Current mismatch and offset through gm/ID

Two transistors drawn alike differ in threshold voltage and in current factor. In a current mirror the difference appears as an error of the output current. In a differential pair it appears as an input offset voltage. Both errors follow from one linear relation, in which gm/ID converts a voltage at the gate into a relative change of current. The problems below derive that relation, turn it into variances, and apply it to a current mirror in strong inversion at 0.5 V overdrive.

CONVENTIONS

• Both transistors are n-channel devices in saturation. The drain current of each is I = β f(v), with v = VGS − VT. Here β is the current factor, VT the threshold voltage, and f a positive, increasing, differentiable function that both transistors share. The current does not depend on the drain voltage, and the gates draw no current.
• gm = ∂I/∂VGS at fixed β and VT. Both I (the ID of the title) and gm belong to one transistor. In a balanced differential pair I is therefore half the tail current.
• Δ means "transistor 2 minus transistor 1": ΔVT = VT2 − VT1, and likewise for β, I and VGS. A symbol without an index is the nominal value.
• ΔVT and Δβ/β are random with zero mean. Their standard deviations are sT = σ(ΔVT) and sβ = σ(Δβ/β). They describe the difference within a pair, not the spread of a single transistor.
• Mismatch is treated to first order, except in Problem 7, which computes the higher terms.

PROBLEM 1. One relation for both circuits

Find the relative current difference ΔI/I of two transistors in terms of Δβ/β, ΔVT and ΔVGS. Specialise it to a current mirror.

Solution. The logarithm separates the two sources of mismatch:

  ln I = ln β + ln f(VGS − VT)

A small change of all three quantities gives

  dI/I = dβ/β + (f′/f)(dVGS − dVT)

The factor f′/f is a measurable ratio. Since gm = β f′ and I = β f,

  gm/I = f′/f

Replacing the small changes by the differences between the two transistors gives

  ΔI/I = Δβ/β + (gm/I)(ΔVGS − ΔVT)   (1)

In a mirror, transistor 1 has its gate tied to its drain and is forced to carry the reference current Iref. Its gate voltage settles at the value that this current requires. Transistor 2 has the same gate voltage and the same source potential, so ΔVGS = 0. The current error of the mirror is

  ΔI/I = Δβ/β − (gm/I) ΔVT   (2)

with I = Iref. The minus sign says that a higher threshold in the output transistor lowers the output current. The function f enters through gm/I alone, so (2) holds for every f that meets the conventions.

PROBLEM 2. Variance of the mirror current

Let ΔVT and Δβ/β be independent. Find the variance of ΔI/I. Then find what a correlation coefficient ρ between them would add.

Solution. For two random variables X and Y with constant coefficients a and b,

  var(aX + bY) = a² var X + b² var Y + 2ab cov(X, Y)

In (2), X = Δβ/β has coefficient a = 1, and Y = ΔVT has coefficient b = −gm/I. Independence makes the covariance zero, so

  var(ΔI/I) = sβ² + (gm/I)² sT²   (3)

The minus sign of (2) has disappeared through squaring. It returns if the two mismatches are correlated. Then cov(X, Y) = ρ sβ sT, and the right side of (3) gains the term

  −2ρ (gm/I) sβ sT

A positive ρ lowers the mirror error: a transistor with a larger β then tends to have a higher threshold, and the two effects on its current oppose each other. All later problems take ρ = 0.

PROBLEM 3. Offset of a differential pair

The same two transistors now form a differential pair with a common source node and equal, ideal loads. The input offset Vos is the gate voltage difference VGS2 − VGS1 that makes the two drain currents equal. Find Vos and its variance, and relate the variance to (3).

Solution. Equal currents mean ΔI = 0. Because the sources are joined, the difference between the gate potentials equals ΔVGS. Setting the left side of (1) to zero and ΔVGS = Vos gives

  0 = Δβ/β + (gm/I)(Vos − ΔVT)

Solving for the offset,

  Vos = ΔVT − (I/gm) Δβ/β   (4)

A threshold difference passes to the input with factor one. A current-factor difference must first be converted into a voltage, and the conversion factor is I/gm. With independent mismatches,

  var(Vos) = sT² + (I/gm)² sβ²   (5)

Multiplying (3) by (I/gm)² reproduces (5) term by term. At the same bias, therefore,

  σ(Vos) = (I/gm) σ(ΔI/I)   (6)

The offset is the current error of the pair at equal gate voltages, referred back to the gate. The fraction of the variance that comes from the threshold is the same in both circuits, because both terms were multiplied by the same factor.

The two circuits nevertheless ask for opposite bias. For fixed sT and sβ, (3) grows with gm/I, while (5) falls with it. A mirror gains accuracy from a low gm/I, and an input pair gains accuracy from a high one.

PROBLEM 4. Strong inversion and the crossover overdrive

In strong inversion take the square law f(v) = v²/2 and write Vov = VGS − VT for the overdrive. Express (3) and (5) through Vov. At which overdrive do threshold and current factor contribute equally?

Solution. With f′ = v and f = v²/2,

  gm/I = f′/f = 2/Vov   (7)

Inserting this into the two variances gives

  mirror: var(ΔI/I) = sβ² + 4 sT²/Vov²   (8)
  pair:   var(Vos) = sT² + Vov² sβ²/4   (9)

The two terms of (8) are equal when 2 sT/Vov = sβ, hence at

  Vx = 2 sT/sβ   (10)

The terms of (9) are equal at the same Vx, as the common threshold fraction of Problem 3 requires. Below Vx the threshold term is the larger one in both circuits. Above Vx the current-factor term is the larger one.

The limits follow directly. As Vov rises at fixed sT and sβ, the mirror error (8) falls towards the floor sβ. As Vov falls, the offset (9) falls towards the floor sT. At Vov = Vx each error is √2 times its floor. Within the square law, raising the overdrive beyond Vx can thus reduce the standard deviation of the mirror error by a factor of at most √2.

PROBLEM 5. Does the square law apply at this overdrive?

To judge (7), use a function that joins weak and strong inversion:

  f(v) = 2n²UT² λ²,  λ = ln(1 + e^u),  u = v/(2nUT)

Here UT = kBT/q is the thermal voltage, with q the elementary charge, and n is the slope factor. Find gm/I, show how it varies with v, and compare it with 2/Vov at 0.5 V and 300 K for an assumed slope factor n = 1.3.

Solution. The derivative of λ with respect to v is

  dλ/dv = [1/(2nUT)] · e^u/(1 + e^u)

Since 1 + e^u = e^λ, the last fraction equals 1 − e^(−λ). Because f is proportional to λ², f′/f = 2(dλ/dv)/λ, and so

  gm/I = (1/(nUT)) · (1 − e^(−λ))/λ   (11)

The second factor can be written as an integral:

  (1 − e^(−λ))/λ = ∫₀¹ e^(−λx) dx

The integrand falls as λ rises, for every x > 0. Therefore gm/I falls steadily as the gate voltage rises. Its upper bound, approached for λ → 0, is 1/(nUT). In this model the threshold term of the mirror variance thus stays below (sT/(nUT))².

For v > 0 the comparison with the square law becomes clear after writing λ = u + ln(1 + e^(−u)) and 1 − e^(−λ) = 1/(1 + e^(−u)). Then

  gm/I = (2/v) · u/[λ(1 + e^(−u))]

Both λ > u and 1 + e^(−u) > 1, so gm/I lies below 2/v. It approaches 2/v as u grows.

With the values stated, UT = 25.9 mV and u = 7.44. Equation (11) gives gm/I = 3.997 per volt, and the square law gives 4.000 per volt. The relative difference is 0.067 %, which is below one part in a thousand. The upper bound 1/(nUT) is 29.8 per volt. For this model transistor, the stated overdrive lies in strong inversion, and (7) may be used.

PROBLEM 6. Mismatch and gate area

Divide the gate of width W and length L into N patches of equal area a, so that WL = Na. Suppose that the threshold of a transistor is the mean of its patch thresholds, and that the patches fluctuate independently with variance σ₀². Suppose the same for the relative current factor, with its own patch variance. Find how sT, sβ and Vx depend on area.

Solution. The mean of N independent quantities of variance σ₀² has variance σ₀²/N = σ₀²a/(WL). This is the variance of one transistor. The difference between two independent transistors has twice that variance:

  sT² = 2σ₀²a/(WL)

All constants can be collected in one coefficient, AVT² = 2σ₀²a. The same steps for the current factor give a coefficient Aβ. Hence

  sT = AVT/√(WL),  sβ = Aβ/√(WL)   (12)

This is Pelgrom's area law without a term for distance. Inserting it into (3) gives

  var(ΔI/I) = [Aβ² + (gm/I)² AVT²]/(WL)   (13)

Four times the area halves the standard deviation. The crossover overdrive becomes

  Vx = 2 AVT/Aβ   (14)

and no longer contains the area. Area reduces both contributions alike, while overdrive changes their proportion.

For the model process of the remaining problems, the assumed coefficients are AVT = 3 mV·µm and Aβ = 1 %·µm. They give Vx = 0.600 V. Each transistor has W = 8 µm and L = 2 µm, so the gate area is 16 µm². The pair mismatches are then sT = 0.750 mV and sβ = 0.250 %.

PROBLEM 7. What the first-order formula leaves out

Take the mirror with the square law. Hold the overdrive of the reference transistor at Vov, and let transistor 2 have current factor β1(1 + B) and threshold VT1 + t. Let B and t be independent with zero mean and standard deviations sβ and sT, and let t be normally distributed. Find the mean and the variance of the current error without linearising.

Solution. The reference current is Iref = β1Vov²/2. Transistor 2 has the overdrive Vov − t. With r = t/Vov,

  Iout/Iref = (1 + B)(1 − r)²

The current error is ε = Iout/Iref − 1. The variable r is normal with standard deviation s = sT/Vov, so its odd moments vanish and

  E[r²] = s²,  E[r⁴] = 3s⁴

Expanding the powers of 1 − r and averaging gives

  E[(1 − r)²] = 1 + s²
  E[(1 − r)⁴] = 1 + 6s² + 3s⁴

Since B is independent of r, has zero mean, and satisfies E[(1 + B)²] = 1 + sβ²,

  E[ε] = s²
  var ε = (1 + sβ²)(1 + 6s² + 3s⁴) − (1 + s²)²

Multiplying out,

  var ε = 4s² + sβ² + 2s⁴ + sβ²(6s² + 3s⁴)   (15)

The first two terms are the linear result (8). The others are of fourth order or higher in the mismatches. The polynomial has been used for r > 1 as well, where transistor 2 would be off. In the present case that would take a threshold shift of 667 standard deviations.

With the values of Problem 6 and Vov = 0.5 V, the extra terms raise the variance by a relative amount of 6.2 × 10⁻⁶. The mean error is 2.25 × 10⁻⁶. Both are below one part in ten thousand, so (8) can be used for this mirror.

PROBLEM 8. The mirror at the stated overdrive

A one-to-one mirror copies 100 µA at an overdrive of 0.5 V, with the transistors and the assumed coefficients of Problem 6.

(a) Find gm/I, the two contributions and the total standard deviation of the current error.
(b) For normally distributed errors, which fraction of such mirrors stays within ±1 %?
(c) Which gate area makes three standard deviations equal to 1 %?
(d) Which offset would the same two transistors have as an input pair at the same bias?
(e) How do the errors change if the overdrive is halved or doubled at the same current and the same gate area?

Solution.

(a) The square law gives gm/I = 2/Vov = 4 per volt. One millivolt of threshold difference therefore changes the output current by 0.400 %. The contributions to σ(ΔI/I) are

  threshold:       (gm/I) sT = 0.300 %
  current factor:  sβ = 0.250 %

They add as squares:

  σ(ΔI/I) = √[sβ² + (gm/I)² sT²] = 0.391 %

In absolute terms the output current has a standard deviation of 0.391 µA about 100 µA. The threshold supplies 59.0 % of the variance. It is the larger part because the overdrive lies below Vx = 0.600 V.

(b) A normal variable with zero mean and standard deviation σ lies within ±h with probability erf(h/(σ√2)). With h = 1 % and the σ of part (a), the fraction is 98.96 %.

(c) Setting 3σ(ΔI/I) = h in (13) and solving for the area gives

  WL = 9[Aβ² + (gm/I)² AVT²]/h² = 22.0 µm²

With β proportional to W/L, keeping that ratio keeps the overdrive at the given current. Both dimensions are then scaled by the same factor, to W = 9.37 µm and L = 2.34 µm.

(d) The conversion voltage is I/gm = Vov/2 = 0.250 V. Equation (5) gives

  σ(Vos) = √[sT² + (I/gm)² sβ²] = 0.976 mV

Here I is the current of one transistor, so the tail current of this pair is 200 µA. Equation (6) gives the same offset from the current error of part (a).

(e) At fixed current, I = βVov²/2 requires β to vary as 1/Vov². With β proportional to W/L and with WL fixed, W must vary as 1/Vov and L as Vov. The area law leaves sT and sβ unchanged. Using the square law in all three rows, (8) and (9) give:

  Vov (V) | W (µm) | L (µm) | gm/I (1/V) | σ(ΔI/I) (%) | σ(Vos) (mV)
  0.250 | 16 | 1 | 8 | 0.650 | 0.812
  0.5 | 8 | 2 | 4 | 0.391 | 0.976
  1 | 4 | 4 | 2 | 0.292 | 1.46

Down the table the mirror becomes more accurate and the input pair less accurate. The mirror pays for its accuracy with voltage: in the square law saturation requires VDS ≥ Vov, so doubling the overdrive doubles the smallest drain voltage at which the output transistor stays saturated.

The standard deviation of the mirror's current error is plotted against the overdrive, together with its two contributions, from the square law at a fixed gate area of 16 µm² with the assumed AVT = 3 mV·µm and Aβ = 1 %·µm. The falling threshold contribution crosses the constant current-factor contribution at Vx = 0.600 V. Beyond this crossing the total flattens towards the floor sβ, so further overdrive brings little accuracy.

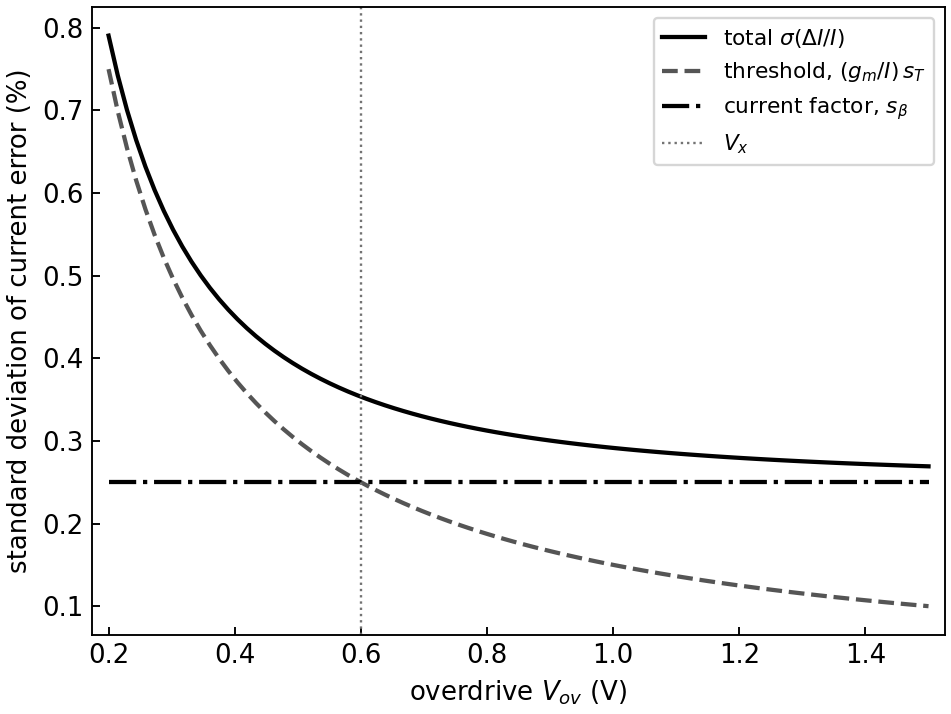

The result for the stated mirror is a current error of 0.391 % (one standard deviation), composed as

  var(ΔI/I) = var(Δβ/β) + (gm/I)² var(ΔVT)

with gm/I = 4 per volt. This percentage belongs to the model process with the assumed AVT and Aβ. The value of gm/I follows from the square law and the overdrive.